# Single-mode bosonic Bogoliubov transformation

## Statement

Let $[a,a^\dagger]=1$, let $A>0$ and $B$ be real energies with $|B|<A$, and let

$$H=A\,a^\dagger a+\tfrac{B}{2}\left(aa+a^\dagger a^\dagger\right).$$

Define $b$ and the real number $r$ by

$$a=b\cosh r-b^\dagger\sinh r,\qquad \tanh 2r=\frac{B}{A}.$$

Then $[b,b^\dagger]=1$, and with $\Omega=\sqrt{A^2-B^2}$

$$H=\Omega\left(b^\dagger b+\tfrac12\right)-\tfrac{A}{2},\qquad E_n=\Omega\left(n+\tfrac12\right)-\tfrac{A}{2},\quad n=0,1,2,\dots$$

The quadratures are $x=(a+a^\dagger)/\sqrt2$ and $p=(a-a^\dagger)/(i\sqrt2)$, so that $[x,p]=i$. In the state $|0\rangle$ defined by $b|0\rangle=0$,

$$\langle a^\dagger a\rangle=\sinh^2 r,\qquad \langle x^2\rangle=\tfrac12e^{-2r},\qquad \langle p^2\rangle=\tfrac12e^{2r}.$$

The sign of $r$ is the sign of $B$: a positive $B$ narrows $x$, a negative $B$ narrows $p$.

Problems 1 to 4 prove these statements. Problems 5 and 6 apply them to a polar lattice mode.

## Problem 1. The transformation is canonical

Show that $[b,b^\dagger]=1$ implies $[a,a^\dagger]=1$ for every real $r$, and that the inverse is $b=a\cosh r+a^\dagger\sinh r$.

**Solution.** The adjoint of the definition is $a^\dagger=b^\dagger\cosh r-b\sinh r$. Therefore

$$[a,a^\dagger]=\cosh^2 r\,[b,b^\dagger]+\sinh^2 r\,[b^\dagger,b]=\cosh^2r-\sinh^2r=1.$$

For the inverse, insert $a$ and $a^\dagger$:

$$a\cosh r+a^\dagger\sinh r=b\left(\cosh^2r-\sinh^2r\right)=b,$$

because the two terms in $b^\dagger$ cancel. The same commutator calculation with $r\to-r$ shows that $[a,a^\dagger]=1$ implies $[b,b^\dagger]=1$.

## Problem 2. Removing the pair terms

Show that $\tanh2r=B/A$ removes $bb$ and $b^\dagger b^\dagger$ from $H$ and leaves $H=\Omega(b^\dagger b+\tfrac12)-\tfrac A2$.

**Solution.** Since $aa^\dagger=a^\dagger a+1$, the Hamiltonian can be written as

$$H=\tfrac12\begin{pmatrix}a^\dagger&a\end{pmatrix}M\begin{pmatrix}a\\a^\dagger\end{pmatrix}-\tfrac A2,\qquad M=\begin{pmatrix}A&B\\B&A\end{pmatrix}.$$

The transformation reads

$$\begin{pmatrix}a\\a^\dagger\end{pmatrix}=T\begin{pmatrix}b\\b^\dagger\end{pmatrix},\qquad T=\begin{pmatrix}\cosh r&-\sinh r\\-\sinh r&\cosh r\end{pmatrix}.$$

As $T$ is real and symmetric, $M$ is replaced by $TMT$. Its two diagonal entries are equal, and so are its two off-diagonal entries:

$$(TMT)_{11}=A\cosh2r-B\sinh2r,\qquad (TMT)_{12}=B\cosh2r-A\sinh2r.$$

The second entry vanishes when $\tanh2r=B/A$. This equation has a real solution because $|B|<A$. It gives $\cosh2r=A/\Omega$ and $\sinh2r=B/\Omega$, so the first entry is $(A^2-B^2)/\Omega=\Omega$. Hence

$$H=\tfrac{\Omega}{2}\left(b^\dagger b+bb^\dagger\right)-\tfrac A2=\Omega\left(b^\dagger b+\tfrac12\right)-\tfrac A2.$$

## Problem 3. Vacuum and spectrum

Show that $b|0\rangle=0$ has one normalisable solution up to a factor, and that the levels are the $E_n$ stated above.

**Solution.** Let $x_b$ and $p_b$ be the quadratures built from $b$. Adding and subtracting $a$ and $a^\dagger$ gives

$$x=e^{-r}x_b,\qquad p=e^{r}p_b.$$

In the $x$ representation, with $p=-i\,d/dx$, the vacuum condition becomes

$$\left(e^{r}x+e^{-r}\frac{d}{dx}\right)\psi_0=0,\qquad \psi_0\propto\exp\left(-\tfrac12e^{2r}x^2\right).$$

This first-order equation has one solution up to a factor, and the solution is normalisable. Repeated action of $b^\dagger$ produces the oscillator functions of $x_b=e^rx$, which form a complete set. On them $b^\dagger b$ takes the values $n=0,1,2,\dots$, and Problem 2 gives $E_n$.

## Problem 4. Fluctuations in the vacuum of $b$

Derive the two variances and the occupation $\langle a^\dagger a\rangle$.

**Solution.** In $|0\rangle$ the means of $x_b$ and $p_b$ vanish and $\langle x_b^2\rangle=\langle p_b^2\rangle=\tfrac12$. The scaling in Problem 3 gives

$$\langle x^2\rangle=\tfrac12e^{-2r},\qquad\langle p^2\rangle=\tfrac12e^{2r}.$$

Their product is $\tfrac14$ for every $r$. From $a^\dagger a=\tfrac12(x^2+p^2-1)$ follows

$$\langle a^\dagger a\rangle=\tfrac12\left(\cosh2r-1\right)=\sinh^2r.$$

## Problem 5. An oscillator expanded about a reference frequency

A mode with mass-weighted coordinate $Q$ and momentum $\Pi$, $[Q,\Pi]=i\hbar$, has

$$H_{\rm mode}=\tfrac12\Pi^2+\tfrac12\omega^2Q^2.$$

Let $a$ be the ladder operator of an oscillator with the same $Q$ and $\Pi$ but the reference frequency $\omega_0$. Show that $H_{\rm mode}=H+A/2$ with

$$A=\hbar\,\frac{\omega_0^2+\omega^2}{2\omega_0},\qquad B=\hbar\,\frac{\omega^2-\omega_0^2}{2\omega_0},\qquad e^{2r}=\frac{\omega}{\omega_0}.$$

**Solution.** The reference operators obey $Q=\sqrt{\hbar/\omega_0}\,x$ and $\Pi=\sqrt{\hbar\omega_0}\,p$, so

$$H_{\rm mode}=\tfrac12\hbar\omega_0\,p^2+\tfrac12\frac{\hbar\omega^2}{\omega_0}\,x^2.$$

Since $aa+a^\dagger a^\dagger=x^2-p^2$, the general Hamiltonian is

$$H=\tfrac12(A+B)x^2+\tfrac12(A-B)p^2-\tfrac A2.$$

Comparison gives $A-B=\hbar\omega_0$ and $A+B=\hbar\omega^2/\omega_0$, hence the stated $A$ and $B$. Their product is $\Omega^2=(\hbar\omega)^2$. Further,

$$e^{4r}=\frac{1+\tanh2r}{1-\tanh2r}=\frac{A+B}{A-B}=\frac{\omega^2}{\omega_0^2}.$$

The levels of $H_{\rm mode}$ are therefore $\hbar\omega(n+\tfrac12)$, whatever reference frequency $\omega_0>0$ is chosen. A mode softer than its reference, $\omega<\omega_0$, has $B<0$ and $r<0$.

## Problem 6. The soft transverse optical mode of SrTiO₃

Treat SrTiO₃ as a harmonic crystal with a single polar mode, without damping, in the electrostatic long-wavelength limit. The transverse mode (frequency $\omega$) then moves at electric field $E=0$, and the longitudinal mode (frequency $\omega_0$) at displacement field $D=0$. Take $\omega_0$ as the reference. Find $r$, the vacuum fluctuations and the energies.

The compiled dielectric constants are $\varepsilon_s=$ 310 (static, room temperature; Hong 2013) and $\varepsilon_\infty=$ 5.2 (high-frequency, temperature not stated; Pishtshev 2010). The model uses them together. The reference quantum $\hbar\omega_0=$ 100 meV is an assumed parameter.

**Solution.** For a coupling constant $g$ and crystal volume $V$, the model equations are

$$\ddot Q=-\omega^2Q+\sqrt V\,gE,\qquad D=\varepsilon_0\varepsilon_\infty E+\frac{gQ}{\sqrt V}.$$

For a static field, $Q=\sqrt V\,gE/\omega^2$, so $\varepsilon_s=\varepsilon_\infty+g^2/(\varepsilon_0\omega^2)$. At $D=0$ the field is $E=-gQ/(\sqrt V\varepsilon_0\varepsilon_\infty)$, so $\omega_0^2=\omega^2+g^2/(\varepsilon_0\varepsilon_\infty)$. Eliminating $g$ gives the Lyddane–Sachs–Teller relation for one mode,

$$\frac{\omega^2}{\omega_0^2}=\frac{\varepsilon_\infty}{\varepsilon_s},\qquad r=\tfrac14\ln\frac{\varepsilon_\infty}{\varepsilon_s}.$$

Problems 2, 4 and 5 then give the following values, with all expectation values taken in the vacuum of $b$.

| Quantity | Value in the model |
|---|---|
| $\omega/\omega_0$ | 0.130 |
| $r$ | −1.02 |
| $\langle a^\dagger a\rangle$ | 1.46 |
| $\langle x^2\rangle$ | 3.86 |
| $\langle p^2\rangle$ | 0.0648 |
| $A$ | 50.8 meV |
| $B$ | −49.2 meV |
| $\Omega=\hbar\omega$ | 13.0 meV |
| $E_0=(\Omega-A)/2$ | −18.9 meV |

The first five entries depend on the ratio of the dielectric constants and not on the assumed quantum. The four energies are proportional to that quantum.

The coordinate variance of the soft mode exceeds that of the reference vacuum, $\tfrac12$, by the factor $\omega_0/\omega=$ 7.72, and the momentum variance is smaller by the same factor. Deleting the pair terms from $H$ would leave the level spacing $A=\hbar\omega\cosh2r$, which is 3.93 times the spacing $\hbar\omega$ of the full Hamiltonian. In this model the pair terms thus carry the softening from $A$ to $\hbar\omega$.

The spacing without pair terms touches the full spacing only at $\omega=\omega_0$; as the mode softens, it levels off towards $\hbar\omega_0/2$, while the full spacing falls to zero. The figure shows both spacings, $A$ and $\hbar\omega$, in units of $\hbar\omega_0$ against $\omega/\omega_0$ at fixed reference frequency, and the vertical line marks the SrTiO₃ ratio 0.130.

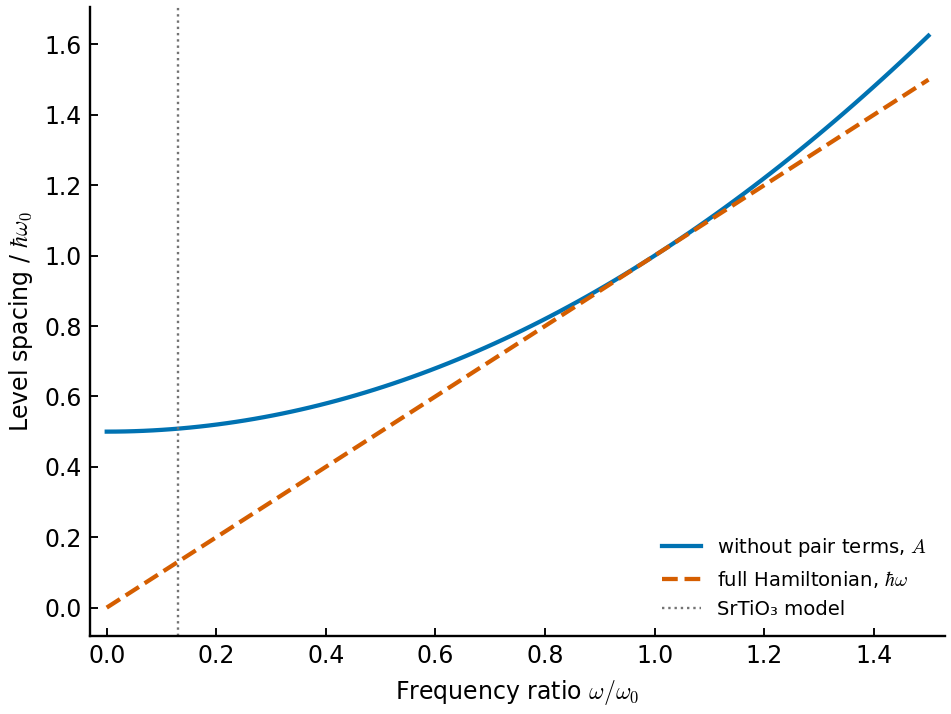

